# The Inglis–Teller limit

## Conventions and statement

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. The unit of field is $E_h/(ea_0)$ = 5.14 × 10⁹ V/cm. One spinless, nonrelativistic electron moves around a fixed point charge $+1$ in a uniform static field $F\ge 0$ along $+z$:

$$H=\frac{p^2}{2}-\frac1r+Fz. \tag{1}$$

*Manifold* $n$ is the set of states with energy $-1/(2n^2)$ at $F=0$. The field spreads each manifold into a fan.

In a plasma the field comes from singly charged ions of number density $N$. Its distribution is represented by one value,

$$F=C\,N^{2/3}, \tag{2}$$

or $F=CeN^{2/3}/(4\pi\varepsilon_0)$ in SI units. Each route derives this form and a value of the pure number $C$.

Consider a series of lines from the manifolds $n$ to a common lower level, taken as sharp. **Criterion:** line $n$ is the last resolved one when fan $n$ touches fan $n+1$ in the field (2).

**Result**, for $n\gg1$:

$$F_{\rm IT}=\frac{1}{3n^5},\qquad N=(3C)^{-3/2}\,n^{-15/2}. \tag{3}$$

Restoring the unit of density, $a_0^{-3}$, gives

$$\log_{10}\frac{N}{\mathrm{cm^{-3}}}=K-\frac{15}{2}\log_{10}n,\qquad K=\log_{10}\!\left[(3C)^{-3/2}\left(\frac{1\ \mathrm{cm}}{a_0}\right)^{3}\right]. \tag{4}$$

An assumed coefficient $C$ = 3.7 gives $K$ = 23.26.

## Route A: wave mechanics and the nearest ion

### A1. Separation

Take parabolic coordinates $\xi=r+z$, $\eta=r-z$ and the azimuth $\varphi$. Then $r=(\xi+\eta)/2$, $z=(\xi-\eta)/2$ and

$$\nabla^2=\frac{4}{\xi+\eta}\left(\partial_\xi\,\xi\,\partial_\xi+\partial_\eta\,\eta\,\partial_\eta\right)+\frac{1}{\xi\eta}\,\partial_\varphi^2 .$$

Insert $\psi=u_1(\xi)\,u_2(\eta)\,e^{im\varphi}$ into $(H-E)\psi=0$ and multiply by $-(\xi+\eta)/2$. The equation separates:

$$(\xi u_1')'+\left(\frac{E\xi}{2}-\frac{m^2}{4\xi}-\frac{F\xi^2}{4}+Z_1\right)u_1=0,$$

$$(\eta u_2')'+\left(\frac{E\eta}{2}-\frac{m^2}{4\eta}+\frac{F\eta^2}{4}+Z_2\right)u_2=0,$$

with $Z_1+Z_2=1$. At fixed $E$ and $m$ these are two eigenvalue problems for $Z_1$ and $Z_2$. The sum rule then fixes $E$.

### A2. Zero field

Put $E=-\kappa^2/2$ and $x=\kappa\xi$ or $x=\kappa\eta$. At $F=0$ both equations become

$$(xu')'+\left(\nu-\frac x4-\frac{m^2}{4x}\right)u=0,\qquad \nu=\frac{Z_{1,2}}{\kappa}.$$

The regular, decaying solutions are the Laguerre functions

$$f_j\propto x^{|m|/2}e^{-x/2}L_j^{|m|}(x),\qquad \nu=j+\frac{|m|+1}{2},\qquad j=0,1,2,\dots$$

They are normalised with weight $dx$. Call the two indices $n_1$ and $n_2$, and define

$$n=\nu_1+\nu_2=n_1+n_2+|m|+1,\qquad k=\nu_1-\nu_2=n_1-n_2 .$$

The sum rule gives $\kappa n=1$, so $E=-1/(2n^2)$. Since $n_1,n_2\ge0$, the extreme values of $k$ are $\pm(n-|m|-1)$.

### A3. First order in the field

At fixed $m$ the eigenvalues $\nu$ are nondegenerate, so nondegenerate perturbation theory applies to each separated equation:

$$Z_1=\kappa\nu_1+\frac{F}{4\kappa^2}\langle x^2\rangle_{n_1},\qquad Z_2=\kappa\nu_2-\frac{F}{4\kappa^2}\langle x^2\rangle_{n_2}.$$

The Laguerre recurrence reads

$$xf_j=2\nu f_j-\sqrt{(j+1)(j+|m|+1)}\,f_{j+1}-\sqrt{j(j+|m|)}\,f_{j-1}.$$

The $f_j$ are orthonormal, so $\langle x^2\rangle_j$ is the sum of the squared coefficients:

$$\langle x^2\rangle_j=4\nu^2+(j+1)(j+|m|+1)+j(j+|m|)=6\nu^2+\frac{1-m^2}{2}.$$

Add $Z_1$ and $Z_2$. The terms in $1-m^2$ cancel, and $\nu_1^2-\nu_2^2=nk$:

$$1=\kappa n+\frac{3Fnk}{2\kappa^2}.$$

To first order, set $\kappa=1/n$ in the field term. Then

$$\kappa=\frac1n\left(1-\frac32n^3kF\right),\qquad E=-\frac{1}{2n^2}+\frac32\,nkF. \tag{5}$$

### A4. First crossing

At fixed $m$, the top level of manifold $n$ rises by $\tfrac32n(n-|m|-1)F$. The bottom level of manifold $n+1$ falls by $\tfrac32(n+1)(n-|m|)F$. Together they close the gap by

$$\tfrac32\left[2n^2-|m|(2n+1)\right]F .$$

The zero-field gap is

$$\Delta_n=\frac{1}{2n^2}-\frac{1}{2(n+1)^2}=\frac{2n+1}{2n^2(n+1)^2}.$$

The two levels therefore meet at

$$F_c(n,m)=\frac{2n+1}{3n^2(n+1)^2\left[2n^2-|m|(2n+1)\right]}. \tag{6}$$

This is smallest for $m=0$, where the condition is $3n^2F=\Delta_n$. For large $n$ at fixed $m$,

$$F_c=\frac{1}{3n^5}\left[1+\frac{|m|-\tfrac32}{n}+O(n^{-2})\right]. \tag{7}$$

The leading term is $F_{\rm IT}$.

### A5. Field of the nearest ion

Place the ions independently and uniformly. By Poisson statistics, a sphere of radius $R$ around the atom is empty with probability $\exp(-4\pi NR^3/3)$.

Keep the field of the nearest ion and drop the rest. That field is below $F$ when the sphere of radius $R=F^{-1/2}$ is empty. Its cumulative distribution is thus

$$P_A(F)=\exp\!\left[-\left(\frac{F_s}{F}\right)^{3/2}\right],\qquad F_s=\left(\frac{4\pi N}{3}\right)^{2/3}. \tag{8}$$

Choose the median as the representative field. Setting $P_A=1/2$ gives (2), with

$$C_A=\left(\frac{4\pi}{3\ln2}\right)^{2/3}.$$

Its value is 3.32. The condition $C_AN^{2/3}=1/(3n^5)$, solved for $N$, is (3) with $C=C_A$.

## Route B: classical orbits and the sum over all ions

### B1. Kepler motion and level spacing

At $F=0$ a bound orbit is an ellipse with semimajor axis $a$ and eccentricity $\epsilon$. Its energy is $E=-1/(2a)$, and Kepler's third law gives the angular frequency $\omega=a^{-3/2}$.

The action $I$ conjugate to the mean anomaly $\omega t$ obeys $dE/dI=\omega$. With $I\to0$ as $a\to0$, this integrates to $I=\sqrt a$. Bohr–Sommerfeld quantisation sets $I=n$, so

$$a=n^2,\qquad E=-\frac{1}{2n^2},\qquad \omega=\frac{1}{n^3}.$$

Adjacent manifolds differ by one unit of $I$. For $n\gg1$ their spacing is $dE/dI=1/n^3$.

### B2. Mean position on the orbit

Take axes $X$, $Y$ in the orbital plane, with the nucleus at the origin and $X$ pointing to the pericentre. In terms of the eccentric anomaly $u$,

$$X=a(\cos u-\epsilon),\qquad Y=a\sqrt{1-\epsilon^2}\,\sin u,\qquad \omega t=u-\epsilon\sin u .$$

A time average over one period has the weight $(1-\epsilon\cos u)\,du/2\pi$. The coordinate $Y$ is odd in $u$ and averages to zero. For $X$,

$$\overline X=\frac{a}{2\pi}\int_0^{2\pi}(\cos u-\epsilon)(1-\epsilon\cos u)\,du=-\frac32\,a\epsilon .$$

The Runge–Lenz vector $\mathbf A$ has length $\epsilon$ and points to the pericentre. Hence

$$\overline{\mathbf r}=-\tfrac32\,a\,\mathbf A .$$

### B3. Averaged Hamiltonian

Let the ellipse change little in one period. First-order canonical perturbation theory then replaces $Fz$ by its average over the unperturbed orbit:

$$\overline H=-\frac{1}{2I^2}-\frac32\,I^2FA_z. \tag{9}$$

The mean anomaly is absent from $\overline H$, so $I$ is conserved and the label $n$ survives in the field. Since $\overline H$ is conserved too, so is $A_z$. Each orbit thus carries a constant energy shift $-\tfrac32n^2FA_z$.

Because $0\le\epsilon\le1$ and the orientation is free, $A_z$ fills the interval from $-1$ to $1$. The ends are the straight-line orbits along the field axis. Manifold $n$ becomes a band of half-width $\tfrac32n^2F$.

### B4. Touching of the bands

For $n\gg1$, neighbouring bands have the same half-width to leading order. They touch when two half-widths equal the spacing:

$$3n^2F=\frac{1}{n^3},\qquad F=\frac{1}{3n^5}. \tag{10}$$

This is $F_{\rm IT}$.

### B5. Field of all ions

Place $M$ ions independently and uniformly in a sphere of volume $V$ centred on the atom. An ion at $\mathbf R$ contributes the field $\mathbf f=-\mathbf R/R^3$. By independence, the characteristic function of the total field $\mathbf F$ factorises:

$$\Phi(\mathbf q)=\left\langle e^{i\mathbf q\cdot\mathbf F}\right\rangle=\left[1-\frac1V\int_V\left(1-e^{i\mathbf q\cdot\mathbf f}\right)d^3R\right]^M .$$

The angular average of $e^{i\mathbf q\cdot\mathbf f}$ is $\sin y/y$, with $y=q/R^2$. Let $M,V\to\infty$ at fixed $N=M/V$, and change the variable from $R$ to $y$:

$$-\ln\Phi=4\pi N\int_0^\infty\left(1-\frac{\sin y}{y}\right)R^2\,dR=2\pi Nq^{3/2}\int_0^\infty\frac{y-\sin y}{y^{7/2}}\,dy .$$

Three integrations by parts, each with vanishing boundary terms, lead to a Fresnel integral:

$$\int_0^\infty\frac{y-\sin y}{y^{7/2}}\,dy=\frac{8}{15}\int_0^\infty\frac{\cos y}{\sqrt y}\,dy=\frac{4}{15}\sqrt{2\pi}.$$

Therefore

$$\Phi=\exp\!\left[-(F_Hq)^{3/2}\right],\qquad F_H=2\pi\left(\frac{4N}{15}\right)^{2/3}. \tag{11}$$

Fourier inversion of this isotropic function gives the Holtsmark density of $\beta=|\mathbf F|/F_H$:

$$W(\beta)=\frac{2\beta}{\pi}\int_0^\infty s\,\sin(\beta s)\,e^{-s^{3/2}}\,ds .$$

Integration from $0$ to $\beta$ gives the cumulative distribution

$$P_B(\beta)=\frac2\pi\int_0^\infty\frac{\sin\beta s-\beta s\cos\beta s}{s}\,e^{-s^{3/2}}\,ds. \tag{12}$$

The density $N$ enters through $F_H$ alone, so every quantile of the field scales as $N^{2/3}$. Solving $P_B=1/2$ numerically gives the median $\beta_{1/2}$ = 2.15. This yields (2), with

$$C_B=2\pi\left(\frac{4}{15}\right)^{2/3}\beta_{1/2}.$$

Its value is 5.59. Inserting $F=C_BN^{2/3}$ into (10) gives (3) with $C=C_B$.

## What each route assumes

### Premises of both

- **Pure Coulomb binding.** Route A needs it for the separation in A1. Route B needs it for a closed ellipse with a fixed vector $\mathbf A$ at $F=0$.
- **First order in $F$.** Higher orders and field ionisation are left out.
- **A uniform field across the atom.** A single ion produces $F_{\rm IT}$ from the distance $R=\sqrt3\,n^{5/2}$, and the orbit extends to at most $2n^2$. The ratio of these lengths, $2/\sqrt{3n}$, is taken as small.
- **A static field.** An ion of relative speed $v$ changes its field in a time $R/v$, which must be long compared with the inverse spacing $n^3$. With the same $R$, the condition is $v\sqrt{n/3}\ll1$.
- **Independent, unscreened ions of charge $+1$.** Broadening by electrons, by atomic motion and by the spectrometer is left out.
- **Merging defined by the edges of the fans.** The intensities of the Stark components do not enter.

### Premises of route A

- The field term must change $\kappa$ by a small fraction. By (5), at $F_{\rm IT}$ this fraction is at most $(n-1)/(2n^2)$.
- The discrete values of $k$ and $m$ are kept, so (6) retains the dependence on finite $n$ and on $m$. The step from (6) to (3) takes $n\gg1$ and $|m|\ll n$.
- The microfield is that of the nearest ion.

### Premises of route B

- The action is quantised semiclassically and $A_z$ is continuous, which takes $n\gg1$ from the start.
- Averaging requires the applied force to be weak compared with the Coulomb force along the orbit. At $r=2n^2$ and $F=F_{\rm IT}$ their ratio is $4/(3n)$.
- The orbit must stay bound. The potential in (1) has a saddle at $z=-F^{-1/2}$, of energy $-2\sqrt F$. The unperturbed energy lies below it for $F<1/(16n^4)$, which $F_{\rm IT}$ satisfies when $n>16/3$.
- The microfield is the vector sum over all ions.

### Consequences

The energies (5) and (9) coincide under $A_z=-k/n$. The quantum fan ends at $|A_z|=1-(|m|+1)/n$ and the classical band at $|A_z|=1$. Both routes therefore give the same $F_{\rm IT}$ at large $n$.

Both field distributions scale as $N^{2/3}$, so both routes give the exponent $-15/2$. The constant $K$ depends on the microfield model and on the choice of representative field.

## Numbers for $n$ = 30

### Uniform applied field

The gap to the next manifold is $\Delta_n$ = 0.960 meV. Equation (3) gives $F_{\rm IT}$ = 70.5 V/cm. Equation (6) puts the first crossing, for $m=0$, at 67.2 V/cm, a fraction 0.952 of $F_{\rm IT}$.

The energy (5) of the top and bottom $m=0$ levels of manifolds $n$ and $n+1$ is plotted against the field for $n$ = 30. Each fan opens linearly, and the two inner edges close the gap $\Delta_n$ at 67.2 V/cm, just below the large-$n$ value $F_{\rm IT}$ marked by the vertical line. At higher fields the fans overlap.

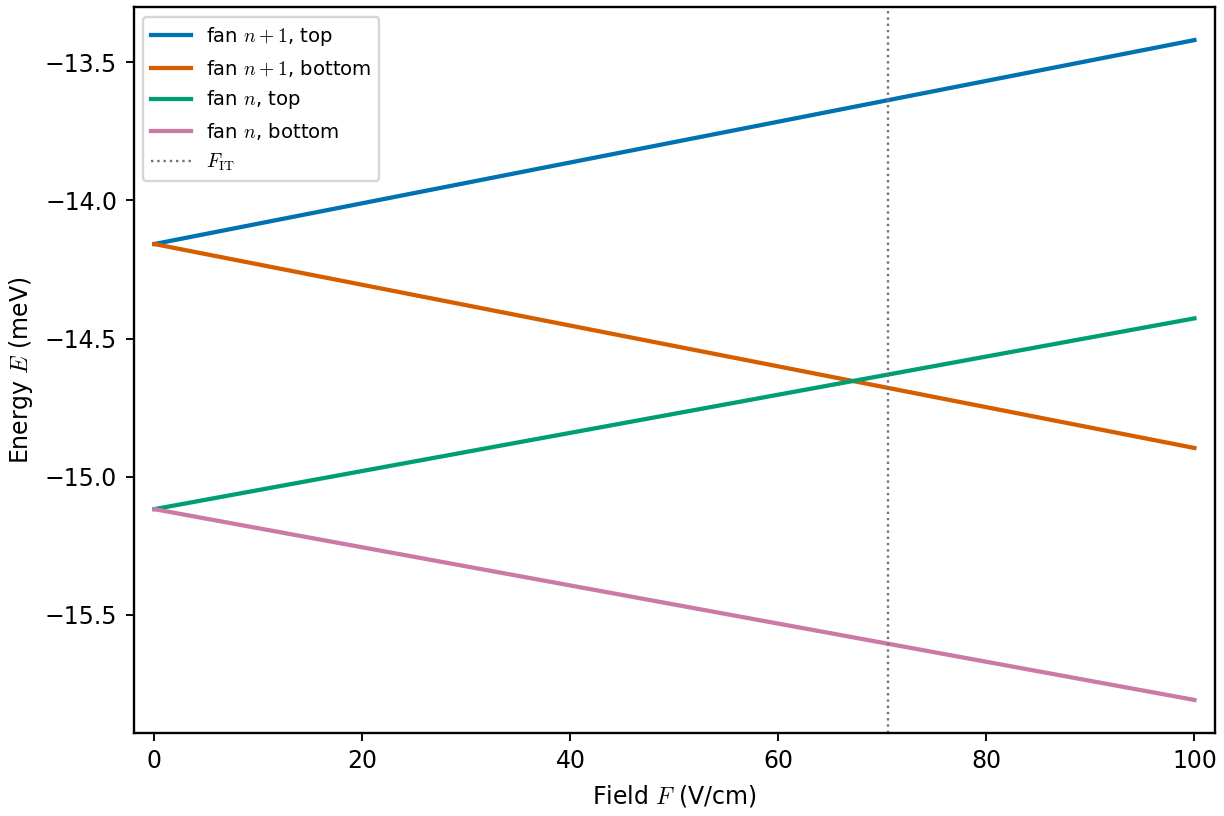

Model sodium as one electron outside a core that is assumed to act as a point charge $+1$ on all partial waves with $l\ge2$. The field conserves $m$, and states with $|m|=2$ contain no $s$ or $p$ wave. Equation (6) then holds for this block, and the model's first $|m|=2$ crossing lies at 72.0 V/cm.

### A model hydrogen process plasma

Take hydrogen atoms described by (1) among singly charged ions. The last column is the ion density at which line $n$ = 30 is the last resolved one.

| Representative field | $C$ | $K$ | $N$ (cm⁻³) |
|---|---|---|---|
| Nearest ion, scale $F_s$ | 2.599 | 23.49 | 2.59 × 10¹² |
| All ions, scale $F_H$ | 2.603 | 23.49 | 2.58 × 10¹² |
| Nearest ion, median | 3.32 | 23.33 | 1.79 × 10¹² |
| Assumed coefficient | 3.7 | 23.26 | 1.52 × 10¹² |
| All ions, median | 5.59 | 22.99 | 8.20 × 10¹¹ |

The assumed coefficient lies between the two medians. The uniformity parameter $2/\sqrt{3n}$ is 0.211. For an assumed relative speed of 3000 m/s, the static-field parameter $v\sqrt{n/3}$ is 0.0043.

Inverting (3), with $n$ treated as continuous and $N$ in laboratory units, gives

$$n=(3C)^{-1/5}\,(Na_0^3)^{-2/15}.$$

At an ion density of 10¹¹ cm⁻³ the model's series ends at $n$ = 44.1 with $C_A$, and at $n$ = 39.7 with $C_B$. The two medians change the last resolved $n$ by the factor $(C_B/C_A)^{1/5}$ = 1.11. They change a density inferred from a given $n$ by the larger factor $(C_B/C_A)^{3/2}$ = 2.19.